**Fractal superconductivity near the mobility edge**

**Model and dimensions.** Electrons in three dimensions occupy real orbitals ψᵢ, with energies εᵢ measured from the chemical potential. The density of states per spin and volume is ν₀. Pairing is described by

H = Σ εᵢnᵢσ − (λ/ν₀) Σ Mᵢⱼ c†ᵢ↑c†ᵢ↓cⱼ↓cⱼ↑, Mᵢⱼ = ∫ψᵢ²ψⱼ² d³r,

with λ > 0 dimensionless. The shortest fractal length L₀ sets E₀ = 1/(ν₀L₀³). For localisation length L_loc, put ℓ = L_loc/L₀ ≥ 1. The level spacing in a localisation volume is δ = E₀ℓ⁻³, and the fractal dimension d₂ is defined by Mᵢᵢ = L₀⁻³ℓ^(−d₂).

For sample volume V, let M(ω) = V⟨Mᵢⱼ⟩ at energy separation ω. Assume M = (E₀/ω)^γ for δ < ω < E₀, zero above E₀ and constant below δ. Matching M(δ) to L_loc³Mᵢᵢ = ℓ^(3−d₂) gives γ = 1 − d₂/3. Dimensional analysis leaves k_BT_c/E₀ = f(λ, γ, ℓ).

**Critical states, ℓ → ∞.** Take the linearised mean-field equation at the Fermi energy, with an energy-independent gap as closure. With t = k_BT_c/E₀,

1 = λ ∫₀¹ z^(−1−γ) tanh(z/2t) dz.

For t ≪ 1, set z = tx. Extending the integral to infinity adds a tail 1/γ, up to terms exponentially small in 1/t. Hence

1/λ + 1/γ = C t^(−γ), t = [Cλ/(1 + λ/γ)]^(1/γ),

C = ∫₀^∞ x^(−1−γ) tanh(x/2) dx = (2/γ) Γ(1−γ)(1 − 2^(1+γ)) ζ(−γ), 0 < γ < 1.

The limits are:

- λ ≪ γ²: t ≈ (Cλ)^(1/γ)(1 − λ/γ²), a power law.
- γ ≪ λ² ≪ 1: ln t ≈ ln(2e^(γ_E)/π) − 1/λ + γ/(2λ²), where γ_E is Euler's constant. The first two terms are the BCS result.
- λ ≫ 1: expanding tanh in the original integral gives t ≈ [λ/(2(1−γ))][1 − (1−γ)³/(3(3−γ)λ²)].

The terms 1/λ and 1/γ balance at λ = γ. The leading power law and the linear law intersect at λₓ = [2(1−γ)C^(1/γ)]^(−γ/(1−γ)). As γ → 1, C → 1/[2(1−γ)] and these two laws merge.

The plot below shows the coupling λ that gives a chosen k_BT_c/E₀ at ℓ → ∞, for γ = 0.567, the value of the model film considered below, and for γ = 0. The full curve for γ = 0.567 passes from the power law to the linear law around their intersection at λₓ = 0.131. At equal T_c the γ = 0 curve requires a larger λ, by a factor that is greatest at low T_c.

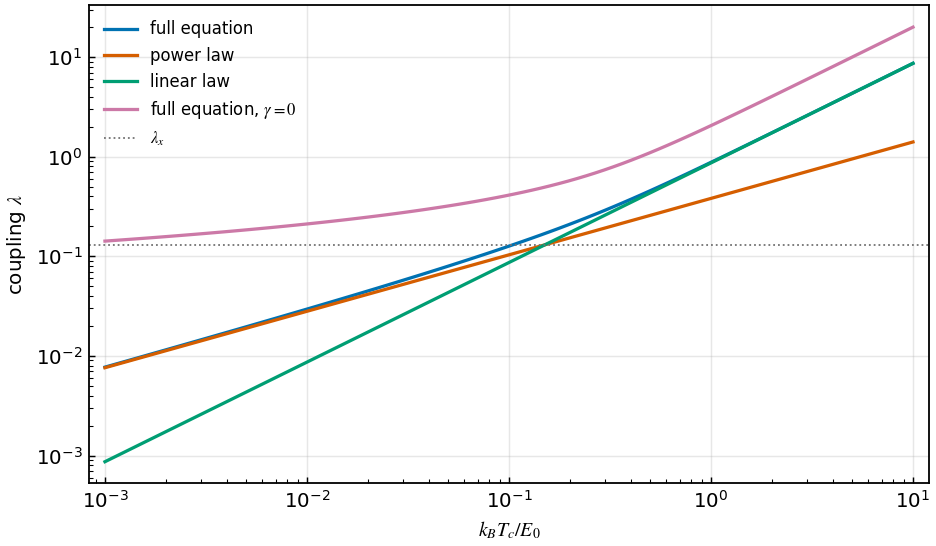

**Finite localisation length.** For δ ≪ k_BT_c ≪ E₀, the constant part of M lowers C by γ(δ/k_BT_c)^(1−γ)/[2(1−γ)]. Therefore

ΔT_c/T_c ≈ −(δ/k_BT_c)^(1−γ)/[2(1−γ)C] ∝ ℓ^(−d₂).

In the opposite limit, keep one orbital and drop pair transfer. Its empty and doubly occupied states are degenerate at εᵢ = λMᵢᵢ/(2ν₀). A single electron then costs the parity gap

Δ_P = (λ/2)E₀ℓ^(−d₂).

The probability of single occupancy is p = 1/[exp(Δ_P/k_BT) + 1]. It tends to 1/2 − Δ_P/(4k_BT) for k_BT ≫ Δ_P and to exp(−Δ_P/k_BT) for k_BT ≪ Δ_P. This suppression without pair transfer is the model's pseudogap.

Two lengths organise the crossover: δ = Δ_P at ℓ_P = (2/λ)^(1/(3γ)), and δ = k_BT_c at ℓ_T = t^(−1/3), with t taken at ℓ → ∞. In the power-law regime both scale as λ^(−1/(3γ)).

**Numbers for a model amorphous InOx film.** Assume d₂ = 1.3, λ = 0.03 and E₀ = 20 meV. These are model parameters, so the results below belong to the model.

| Quantity | Value |
|---|---|
| γ | 0.567 |
| C | 2.62 |
| T_c at ℓ → ∞ | 2.38 K |
| BCS value at γ = 0, same λ and E₀ | 8.78 × 10⁻¹³ K |
| λₓ | 0.131 |
| ℓ_T | 4.60 |
| ℓ_P | 11.8 |

At ℓ = 20, the first-order reduction of T_c is 6.5 percent. At ℓ = 2, Δ_P = 0.122 meV and δ = 2.50 meV. At 0.5 K the single-occupancy probability is 0.0558, compared with 1/2 without pairing.